## Appendix: Limits and scaling of the outgassing pressure burst

### Premises and dimensionless form

A wafer masked with polyimide receives high-energy phosphorus ions at a constant flux $J$, averaged over the scan and over the wafer. The fluence at time $t$ is $D=Jt$. The mask, of area $A_m$, releases $Y_0e^{-D/D_0}$ molecules per incident ion, and these enter the chamber without delay. The release rate is therefore

$$Q(t)=Q_0e^{-kt},\qquad Q_0=Y_0JA_m,\qquad k=\frac{J}{D_0}.$$

The gas is ideal, uniform and at temperature $T$. It fills a volume $V$ pumped at constant volumetric speed $S$. Let $P$ be the excess over a constant base pressure, with $P(0)=0$, and let $u=S/V$. Conservation of molecules gives

$$V\frac{dP}{dt}=k_BT\,Q_0e^{-kt}-SP .$$

The six quantities $P$, $t$, $Q_0k_BT$, $k$, $S$ and $V$ involve three independent dimensions, so three dimensionless groups suffice:

$$f=\frac{P}{P_N},\qquad \tau=kt,\qquad r=\frac{u}{k}=\frac{SD_0}{VJ},\qquad P_N=\frac{Q_0k_BT}{Vk}=\frac{Y_0D_0A_mk_BT}{V}.$$

Here $P_N$ is the pressure that the whole releasable amount, $Q_0/k$ molecules, would produce without pumping. The balance becomes $f'+rf=e^{-\tau}$. Multiplying by $e^{r\tau}$ and integrating from $0$ gives

$$f=\frac{e^{-\tau}-e^{-r\tau}}{r-1},\qquad P(t)=\frac{Q_0k_BT}{V}\,\frac{e^{-kt}-e^{-ut}}{u-k}.$$

At $r=1$ the limit is $f=\tau e^{-\tau}$. At fixed $Q_0k_BT/V$, exchanging $k$ and $u$ leaves $P(t)$ unchanged, so a pressure trace alone does not tell which of its two rates belongs to the mask.

### Short and long times

Expanding the exponentials at small $t$ gives

$$P=\frac{Q_0k_BT}{V}\,t\left[1-\frac{(k+u)t}{2}+\dots\right].$$

The initial slope contains neither $S$ nor $k$. At long times the slower exponential remains:

$$f=\frac{e^{-\tau}}{r-1}\left[1-e^{-(r-1)\tau}\right]\ (r>1),\qquad f=\frac{e^{-r\tau}}{1-r}\left[1-e^{-(1-r)\tau}\right]\ (r<1).$$

The tail thus decays at the smaller of $k$ and $u$. Integrating $f$ over all $\tau$ gives $1/r$, hence

$$\int_0^\infty P\,dt=\frac{Q_0k_BT}{kS}=\frac{Y_0D_0A_mk_BT}{S}.$$

This time-integrated pressure is independent of $V$ and of the ion flux.

### The peak

Setting $f'=0$ gives $e^{(r-1)\tau}=r$, so

$$\tau_*=\frac{\ln r}{r-1},\qquad t_*=\frac{\ln(u/k)}{u-k},\qquad f_*=\frac{e^{-\tau_*}}{r}=e^{-r\tau_*}=r^{-r/(r-1)}.$$

The derivative starts at $f'(0)=1$ and changes sign once, so this point is the maximum. The fluence delivered by then is $D_*=D_0\tau_*$.

**Fast pumping, $r\to\infty$.** Since $\tau_*=(\ln r/r)(1+1/r+\dots)$,

$$t_*=\frac{\ln r}{u}\left(1+\frac1r+\dots\right),\qquad P_*=\frac{Q_0k_BT}{S}\left(1-\frac{\ln r}{r}+\dots\right).$$

The leading pressure balances release against pumping and does not contain $V$.

**Slow pumping, $r\to0$.** Here $r\tau_*=r\ln(1/r)(1+r+\dots)$, so

$$t_*=\frac{\ln(1/r)}{k}(1+r+\dots),\qquad P_*=P_N\left(1-r\ln\frac1r+\dots\right).$$

The chamber collects the released gas before the pump removes it.

**Comparable rates, $r=1+\varepsilon$.** From $\ln(1+\varepsilon)=\varepsilon-\varepsilon^2/2+\varepsilon^3/3-\dots$,

$$t_*=\frac1k\left(1-\frac{\varepsilon}{2}+\dots\right),\qquad P_*=\frac{P_N}{e}\left(1-\frac{\varepsilon}{2}+\frac{7\varepsilon^2}{24}+\dots\right).$$

### Scaling with each parameter

Let $m=-d\ln f_*/d\ln r$. Differentiating $\ln f_*=-r\ln r/(r-1)$ gives

$$m(r)=\frac{r\,(r-1-\ln r)}{(r-1)^2},\qquad m(r)+m(1/r)=1 .$$

It tends to $0$ for $r\to0$, to $1/2$ for $r\to1$ and to $1$ for $r\to\infty$. The local exponent of $P_*$ in each parameter follows from $P_*=P_Nf_*(r)$. In the table one parameter varies while the other independent ones stay fixed. The row for $k$ holds $Q_0$ fixed, whereas the row for $J$ lets $Q_0$ and $k$ change together.

| Parameter increased | Effect on $r$ | Local exponent of $P_*$ | Exponent, $r\to0$ | Exponent, $r\to\infty$ |
|---|---|---|---|---|
| $S$ | rises | $-m$ | $0$ | $-1$ |
| $V$ | falls | $m-1$ | $-1$ | $0$ |
| $J$ | falls | $m$ | $0$ | $1$ |
| $D_0$ | rises | $1-m$ | $1$ | $0$ |
| $k$ at fixed $Q_0$ | falls | $m-1$ | $-1$ | $0$ |
| $Y_0$, $A_m$ or $T$ | none | $1$ | $1$ | $1$ |

Raising the ion flux therefore raises the peak linearly at first, and then the peak saturates at $P_N$. At $r=1$ it grows locally as $\sqrt J$.

### Where the crossovers lie

The two leading forms, $Q_0k_BT/S=P_N/r$ and $P_N$, meet at $r=1$. Each of $S$, $V$, $J$ and $D_0$ has its own crossover value, with the others fixed:

$$S_c=kV,\qquad V_c=\frac Sk,\qquad J_c=\frac{SD_0}{V},\qquad D_{0,c}=\frac{VJ}{S}.$$

The width of the crossover follows from the ratio of the peak to the lower of the two leading forms. With $R=\max(r,1/r)$, the two expressions for $f_*$ give

$$\frac{f_*}{\min(1,1/r)}=e^{-g(R)},\qquad g(R)=\frac{\ln R}{R-1}=\int_0^1\frac{dy}{1+(R-1)y}.$$

The integral shows that $g$ falls steadily from $g(1)=1$. The shortfall is largest at the crossover, where the peak is $1/e$ of either leading form. It drops to one tenth at $R=$ 34.6. The crossover region so defined extends by this factor on both sides of $r=1$.

The peak bends smoothly from the plateau to the $1/r$ decline, whereas the lower of the two leading forms has a corner at $r=1$. The figure shows both as functions of $r$, with pressures in units of $P_N$. The vertical lines at $r=$ 0.0289 and $r=$ 34.6 bound the crossover region, outside which the two curves nearly coincide.

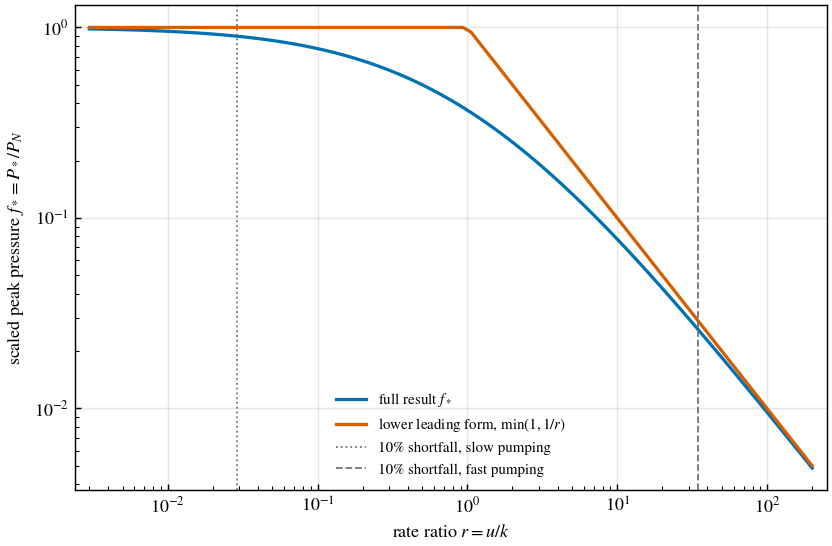

### Numbers for a polyimide-masked wafer

The model wafer has a diameter of 300 mm and receives a dose of 10¹⁵ cm⁻² of doubly charged phosphorus. The electrical beam current is 0.5 mA, all of it collected by the wafer, and the chamber volume is 0.5 m³ at 300 K. Three mask parameters are assumed: a covered fraction of 0.7, an initial yield $Y_0=$ 100 molecules per ion and a decay fluence $D_0=$ 10¹⁴ cm⁻². The results below belong to this model.

With ion charge $2e$ and wafer area $A_w$, the flux is $J=I/(2eA_w)=$ 2.21 × 10¹² cm⁻² s⁻¹. It follows that $k=$ 0.0221 s⁻¹, $Q_0=$ 1.09 × 10¹⁷ s⁻¹ and $P_N=$ 0.0410 Pa. The crossover speed is $S_c=$ 0.0110 m³ s⁻¹.

Three pumping speeds place the same implant in the three regimes. The last column uses the expansion for the regime through its first correction.

| $S$ (m³ s⁻¹) | $r$ | $t_*$ (s) | $D_*$ (cm⁻²) | $P_*$ (Pa) | $P_*$ from expansion (Pa) |
|---|---|---|---|---|---|
| 2 | 181 | 1.31 | 2.89 × 10¹² | 2.198 × 10⁻⁴ | 2.197 × 10⁻⁴ |
| 0.01 | 0.906 | 47.6 | 1.05 × 10¹⁴ | 0.01583 | 0.01579 |
| 0.0001 | 0.00906 | 215 | 4.75 × 10¹⁴ | 0.03926 | 0.03924 |

In all three cases $D_*$ is below the dose, so the peak occurs while the beam is on. The first and third cases lie outside the crossover region defined above, and the second lies inside it. There the local exponent is $m=$ 0.484, so a small fractional increase in $S$ lowers the peak by $m$ times that fraction.

At the highest pumping speed, the beam current at which $r=1$ is 90.6 mA. The implant at 0.5 mA is on the linear side of this crossover, where a reduction of the beam current lowers the peak nearly in proportion: the local exponent is 0.977.